# Level crossings of a quadrupolar spin under spinning and rf

## Hamiltonian and conventions

I want the probability that a quadrupolar spin keeps its magnetic quantum number when magic-angle spinning (MAS) carries two of its levels through each other during rf irradiation. I take a half-integer spin $I\ge 3/2$ in high field and keep the quadrupole interaction to first order, with an axially symmetric field gradient. I make the rotating-wave approximation and omit relaxation. Energies are angular frequencies, with $\omega=2\pi\nu$. In the rotating frame, after dropping a multiple of the identity,

$$H=\delta I_z+\tfrac12 q(t)I_z^2+\omega_1I_x,\qquad q=\tfrac12\omega_Q(3\cos^2\theta-1).\tag{1}$$

Here $\delta$ is the resonance offset, $\omega_1$ the rf amplitude and $\theta$ the angle between the gradient axis and the static field. My convention is $\nu_Q=3C_Q/[2I(2I-1)]$, with $C_Q$ the quadrupole coupling constant.

The eigenstates $|m\rangle$ of $I_z$ are the diabatic states, with energies $E_m=\delta m+qm^2/2$. The pair $m,\,m-1$ has the splitting and rf matrix element

$$\Delta=\delta+(m-\tfrac12)q,\qquad V=\tfrac12\omega_1\sqrt{I(I+1)-m(m-1)}.\tag{2}$$

Thus $q$ is the first-order splitting between neighbouring lines. The central pair, $m=1/2$, has a splitting independent of $q$. Every other pair crosses when $q$ reaches $q_m=-\delta/(m-\tfrac12)$.

## How often and how fast the levels cross

Let the gradient axis make an angle $\beta$ with the rotor axis, $0<\beta\le\pi/2$, and let $\varphi=\omega_Rt+\varphi_0$ be the rotor phase. The magic angle has cosine $1/\sqrt3$, so the spherical law of cosines gives

$$u\equiv\sqrt3\cos\theta=\cos\beta+\sqrt2\sin\beta\cos\varphi,$$

$$q=\tfrac12\omega_Q(u^2-1)=\tfrac12\omega_Q\left(\sqrt2\sin2\beta\cos\varphi+\sin^2\beta\cos2\varphi\right).\tag{3}$$

The splitting has zero mean over a rotor period and vanishes at $u=\pm1$, that is, at

$$\cos\varphi=\frac{\tan(\beta/2)}{\sqrt2}\qquad\text{or}\qquad\cos\varphi=-\frac{\cot(\beta/2)}{\sqrt2}.$$

The first equation has two solutions per period for every $\beta$ in my range. The second adds two sign changes when $\cot(\beta/2)<\sqrt2$, which means $\cos\beta<1/3$, or $\beta$ above 70.5°. So $q$ passes through zero two or four times per rotor period. In an isotropic powder $\cos\beta$ is uniformly distributed, and one third of the crystallites have four passages.

For the speed I differentiate (3), using $|du/d\varphi|^2=2\sin^2\beta-(u-\cos\beta)^2$:

$$|\dot q|=g\,\omega_Q\omega_R,\qquad g=|u|\sqrt{2\sin^2\beta-(u-\cos\beta)^2}.\tag{4}$$

At a crossing $u^2=1+2q_m/\omega_Q$, and the crossing takes place if $u$ is real and $g$ is real and positive. Completing the square gives

$$g^2=u^2\left[2-\tfrac23u^2-3(\cos\beta-u/3)^2\right]\le\tfrac32,$$

so the geometric factor is bounded for all orientations and offsets.

## The isolated pair

At $q=q_m$ the other levels lie at $E_n-E_m=\tfrac12q_m(n-m)(n-m+1)$, so the nearest is $|q_m|$ away. I put the crossing at $t=0$ and write $k=d\Delta/dt$ there. I call the crossing isolated when $|q_m|$ is large compared with the rf matrix elements and with $\sqrt{|k|}$, and I then drop the other levels. This premise requires a nonzero offset.

I also take $|k|^{-1/2}$ and $V/|k|$ to be short compared with the time over which the slope changes and with the time between crossings. On this premise I set $\Delta=kt$ and extend the time axis to $\pm\infty$. Removing a common phase leaves, in the basis $|m\rangle,|m-1\rangle$,

$$H_2=\begin{pmatrix}kt&V\\V&0\end{pmatrix}.\tag{5}$$

The spin starts in $|m\rangle$, and $P$ is the probability of finding it there at the end. The upper and lower eigenstates of (5) exchange their diabatic labels across the crossing. Hence $P$ is the probability of diabatic passage, and $1-P$ is the probability of following the eigenstate into $|m-1\rangle$.

## Route 1: summing the perturbation series in real time

I write the state as $a\,e^{-ikt^2/2}|m\rangle+b\,|m-1\rangle$. The Schrödinger equation becomes

$$i\dot a=Ve^{ikt^2/2}b,\qquad i\dot b=Ve^{-ikt^2/2}a,$$

with $a=1$ and $b=0$ in the remote past. I integrate each equation and substitute it repeatedly into the other. A term that ends in $|m\rangle$ contains an even number of rf transitions, each contributing $-iV$:

$$a(\infty)=\sum_{n=0}^\infty(-V^2)^nJ_n,$$

$$J_n=\int_{t_1<\dots<t_{2n}}d^{2n}t\;\exp\left[\frac{ik}{2}\sum_{j=1}^n\left(t_{2j}^2-t_{2j-1}^2\right)\right],\qquad J_0=1.$$

The spin leaves $|m\rangle$ at $t_{2j-1}$ and returns at $t_{2j}$. As new variables I take the length of each excursion and its starting time on a clock that stops during excursions:

$$y_j=t_{2j}-t_{2j-1},\qquad x_j=t_{2j-1}-\sum_{l<j}y_l.$$

The transformation is triangular with unit Jacobian. Since $x_{j+1}-x_j=t_{2j+1}-t_{2j}$, the domain becomes $y_j>0$ and $x_1<\dots<x_n$. Each term of the phase is $y_j(2x_j+y_j+2\sum_{l<j}y_l)$, and these add up to

$$\sum_j\left(t_{2j}^2-t_{2j-1}^2\right)=2\sum_jx_jy_j+\Big(\sum_jy_j\Big)^2.$$

This expression is symmetric under permutations of the pairs $(x_j,y_j)$. I define the oscillatory integral by inserting the equally symmetric factor $\exp(-\epsilon\sum_jx_j^2)$ and letting $\epsilon\to0^+$ at the end. The symmetry allows me to drop the ordering of the $x_j$ and divide by $n!$. Each $x$ integral is then Gaussian:

$$\int_{-\infty}^\infty e^{-\epsilon x^2+ikxy}\,dx=\sqrt{\frac\pi\epsilon}\,e^{-k^2y^2/4\epsilon}\equiv G_\epsilon(y).$$

What remains is

$$J_n(\epsilon)=\frac1{n!}\int_{y_j>0}d^ny\;e^{ik(\sum_jy_j)^2/2}\prod_jG_\epsilon(y_j).$$

The function $G_\epsilon$ is even, and the half of it that lies in my domain has the weight

$$\int_0^\infty G_\epsilon(y)\,dy=\frac{\pi}{|k|}$$

for every $\epsilon$. After the substitution $y_j=\sqrt\epsilon\,z_j$, the phase factor tends to one at each point while its modulus stays one. Dominated convergence gives $J_n=(\pi/|k|)^n/n!$. The same quantity bounds $|J_n(\epsilon)|$, so I may take the limit inside the sum:

$$a(\infty)=\sum_{n=0}^\infty\frac1{n!}\left(-\frac{\pi V^2}{|k|}\right)^n=e^{-\pi V^2/|k|}.$$

Squaring and inserting $V$ from (2), I obtain the Landau–Zener probability for this pair:

$$\boxed{P=\exp\left(-\frac{\pi\omega_1^2\,[I(I+1)-m(m-1)]}{2\,|d\Delta/dt|}\right)}\tag{6}$$

## Route 2: going around the crossing in complex time

Here I make no expansion in $V$, and I allow any finite number of levels:

$$i\dot\psi=(Bt+C)\psi.$$

The matrix $B$ is real and diagonal with distinct slopes $s_j$, and $C$ is constant and Hermitian. The spin starts in level $0$, whose slope I take to be the largest, so that $k_j=s_0-s_j>0$ for $j\ne0$. The coefficients are entire functions of $t$, so every solution is entire. I can therefore connect negative and positive times along a large semicircle $t=re^{i\chi}$, with $\chi$ falling from $\pi$ to $0$.

With $e_0$ the unit vector of level $0$, I try at large $|t|$

$$f_0=e^{-is_0t^2/2-iC_{00}t}\;t^{-i\lambda}\left(e_0+\frac vt+\dots\right).$$

Component $j\ne0$ of the equation, at order $t^0$ relative to the prefactor, gives $v_j=C_{j0}/k_j$. Component $0$, at order $1/t$, gives $\lambda=\sum_{j\ne0}C_{0j}v_j$. Hence

$$\lambda=\sum_{j\ne0}\frac{|C_{0j}|^2}{k_j},$$

which is real. Each other level has a formal solution $f_j$ of the same kind. Their relative sizes on the semicircle follow from the Gaussian factors:

$$\ln\frac{\|f_0\|}{\|f_j\|}=\tfrac12k_jr^2\sin2\chi+O(r).\tag{7}$$

I now use the asymptotic existence theorem for linear systems at an irregular singular point. For this equation with distinct $s_j$, it provides in every sector of opening less than $\pi/2$ a basis of true solutions asymptotic to the $f_j$. I divide the upper half-plane into three closed sectors of opening $\pi/3$ and match their bases on the shared rays.

1. In the sector $2\pi/3\le\chi\le\pi$ I choose the solution asymptotic to $f_0$. As $t\to-\infty$ its other components vanish, so it meets the initial condition up to normalisation.
2. On the ray $\chi=2\pi/3$, equation (7) makes $f_0$ exponentially smaller than every other $f_j$. Any admixture of another member of the middle basis would outgrow my solution, so its coefficient is zero. The solution is therefore asymptotic to $f_0$ throughout the middle sector.
3. On the ray $\chi=\pi/3$, equation (7) makes $f_0$ exponentially larger than every other $f_j$. In the basis of the last sector, the match fixes the coefficient of $f_0$ at one and leaves the other coefficients undetermined.

On the positive real axis the other $f_j$ contribute terms of order $1/t$ to component $0$, so their coefficients drop out of the survival amplitude. The exponential prefactor of $f_0$ has unit modulus at both ends of the path. The power has modulus $|t^{-i\lambda}|=e^{\lambda\chi}$, which is $e^{\pi\lambda}$ at the start and one at the end. The amplitude thus shrinks by $e^{-\pi\lambda}$.

If level $0$ has the smallest slope, I apply the argument to $\psi^*$, which obeys the same equation with $-B$ and $-C^*$. For either extreme slope,

$$P=\exp\left(-2\pi\sum_{j\ne0}\frac{|C_{0j}|^2}{|s_0-s_j|}\right).\tag{8}$$

For the pair (5) the sum has the single term $V^2/|k|$, and (8) reproduces (6).

## The adiabaticity parameter

Equations (2) and (4) give $|d\Delta/dt|=|m-\tfrac12|\,g\,\omega_Q\omega_R$. The factors of $2\pi$ cancel in the ratio of frequencies, and (6) becomes

$$\boxed{P=\exp\left(-\frac{\pi\,[I(I+1)-m(m-1)]}{|2m-1|}\,\frac{\alpha}{g}\right),\qquad\alpha=\frac{\nu_1^2}{\nu_Q\nu_R}}\tag{9}$$

Because $g\le\sqrt{3/2}$, the condition $\alpha\gg1$ makes every isolated crossing adiabatic. The passage is diabatic when the exponent is small, which for a given pair with $g$ of order one means $\alpha\ll1$. For $I=5/2$ the exponent is $-5\pi\alpha/(4g)$ for the outer satellite pairs and $-4\pi\alpha/g$ for the inner ones.

## Dephasing of a neighbouring spin

For ³¹P–²⁷Al TRAPDOR (transfer of populations in double resonance) in AlPO₄, I use a model pair with assumed spins $S=1/2$ for phosphorus and $I=5/2$ for aluminium. Their coupling is $d(t)I_zS_z$, and I let an echo remove the shifts of $S$. The dipolar coefficient $d(t)$ has the angular form (3), with the internuclear axis replacing the gradient axis, so its integral over a rotor period vanishes.

The $S$ coherence acquires the phase $\int d(t)\,m(t)\,dt$, which is zero after one period if $m$ stays fixed. I gate the rf so that the period contains a single passage of the pair $5/2,\,3/2$, at a time $t_c$ after its start. I take $d$ too weak to alter the passage and treat the change of $m$ as instantaneous.

A spin that steps down leaves the phase $\Phi=\int_0^{t_c}d(t)\,dt$, and one that steps up leaves $-\Phi$. Unitarity gives both steps the probability $1-P$. With six equally populated levels, the echo relative to that without rf is

$$F=\frac{4+2P+2(1-P)\cos\Phi}{6}=1-\tfrac13(1-P)(1-\cos\Phi).\tag{10}$$

For small $\alpha/g$ the loss is $5\pi\alpha(1-\cos\Phi)/(12g)$. For $\alpha\gg1$ it saturates at $(1-\cos\Phi)/3$.

## The spin lock on resonance

At $\delta=0$ all satellite crossings coincide at $q=0$, so I return to the full Hamiltonian (1). It now commutes with the reflection $m\to-m$ and splits into two blocks in the basis $|m,\pm\rangle=(|m\rangle\pm|{-m}\rangle)/\sqrt2$. For $I=5/2$, in the order $m=5/2,\,3/2,\,1/2$ and with $q/8$ subtracted,

$$H_\pm=\begin{pmatrix}3q&\tfrac{\sqrt5}{2}\omega_1&0\\\tfrac{\sqrt5}{2}\omega_1&q&\sqrt2\,\omega_1\\0&\sqrt2\,\omega_1&\pm\tfrac32\omega_1\end{pmatrix}.$$

I again take a linear sweep, $q=\dot q\,t$, beginning and ending where both $|q|\gg\omega_1$ and $|q|\gg\sqrt{|\dot q|}$, and I extend it to infinite times. The slopes are $3\dot q$, $\dot q$ and $0$, so $|\tfrac12,\pm\rangle$ has an extreme slope and (8) applies. Its single coupling is $\sqrt2\,\omega_1$, and in both blocks it survives with probability

$$P_0=e^{-4\pi\omega_1^2/|\dot q|}=e^{-4\pi\alpha/g}.\tag{11}$$

The locked central-transition coherence is

$$|\tfrac12\rangle\langle-\tfrac12|+|{-\tfrac12}\rangle\langle\tfrac12|=|\tfrac12,+\rangle\langle\tfrac12,+|-|\tfrac12,-\rangle\langle\tfrac12,-|.$$

It is a population difference between the two blocks, which do not mix, so one passage multiplies it by $P_0$. The fraction lost in that passage is at most $4\pi\alpha/g$.

With time measured in units of $1/\omega_1$, the sweep rate is $g/\alpha$. Each block is tridiagonal with nonzero off-diagonal elements, so its eigenvalues are nondegenerate. As $\alpha/g\to\infty$, the adiabatic theorem carries $|\tfrac12,\pm\rangle$, lowest at large positive $q$, into $|\tfrac52,\pm\rangle$, lowest at large negative $q$. For the opposite sweep the same holds for the highest level. The locked coherence becomes $|\tfrac52\rangle\langle-\tfrac52|+|{-\tfrac52}\rangle\langle\tfrac52|$, which is rotation-induced adiabatic coherence transfer (RIACT).

## Numbers for the model pair

I assume $\nu_Q$ = 600 kHz, so the results belong to the model. I spin at 2 kHz, choose a crystallite with $\cos\beta$ = 0.5, and follow a crossing with $u>0$. On resonance $g$ = 1.12. At an offset $\delta/2\pi$ = −600 kHz, the pair $5/2,\,3/2$ crosses at $q_m/2\pi$ = 300 kHz with $g$ = 1.15. The table follows from (9), (10) with $\Phi=\pi/2$, and (11).

| $\nu_1$ (kHz) | $\alpha$ | $P$, outer pair | Echo loss $1-F$ | $P_0$, on resonance |
|---|---|---|---|---|
| 3 | 0.00750 | 0.975 | 0.00841 | 0.919 |
| 10 | 0.0833 | 0.753 | 0.0824 | 0.392 |
| 40 | 1.33 | 0.0106 | 0.330 | 3.10 × 10⁻⁷ |

The ratios that enter the isolation premise are $\sqrt{|k|}/|q_m|$ = 0.18 and, at the strongest rf field, $\sqrt2\,\omega_1/|q_m|$ = 0.19. On resonance, one passage halves the locked coherence at $\alpha=g\ln2/(4\pi)$ = 0.0617.

Compared with $P$ for the outer pair at an offset of −600 kHz, the on-resonance survival $P_0$ falls at a weaker rf field, because its exponent is 3.3 times as large. The figure shows both against $\nu_1$ for $\nu_Q$ = 600 kHz, $\nu_R$ = 2 kHz and $\cos\beta$ = 0.5, where $P_0$ reaches one half at 8.6 kHz and $P$ at 15.6 kHz. The echo loss, drawn for $\Phi=\pi/2$, rises as $P$ falls and saturates at $1/3$ when the passage becomes adiabatic.

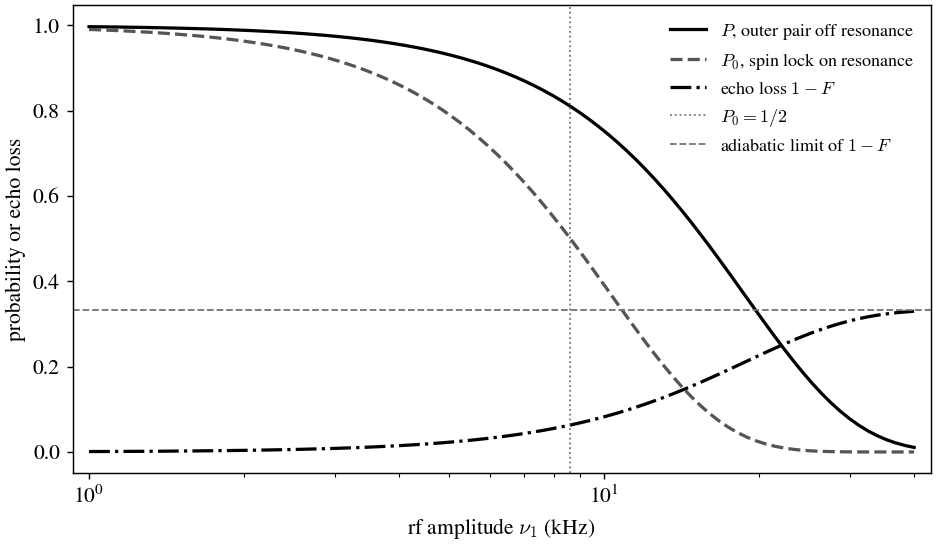

## What each route assumes

**Both routes** start from (1): first-order quadrupole coupling, the rotating-wave approximation and no relaxation. Both treat a single passage with a linear sweep extended to infinite times, which requires $g>0$ and the separation of time scales stated before (5). Axial symmetry enters through the crossing count and the form of $g$, while (6) needs just the local slope.

**Route 1** assumes two levels, so that every path alternates between the same two states, and therefore rests on the isolation premise. It also assumes that the Gaussian convergence factor gives the infinite-time limit of the probability $|a|^2$. It sums all orders in $V$, so it places no restriction on $V^2/|k|$.

**Route 2** assumes that the linear Hamiltonian is continued to complex time, that the slopes are distinct, and that the initial level has the largest or smallest slope. It uses the asymptotic existence theorem in place of a convergence factor. It needs no isolation within the set of levels retained, so it also supports the on-resonance result (11). It leaves the division of the lost population among the other levels undetermined, and for the RIACT limit I supplied that division with the adiabatic theorem.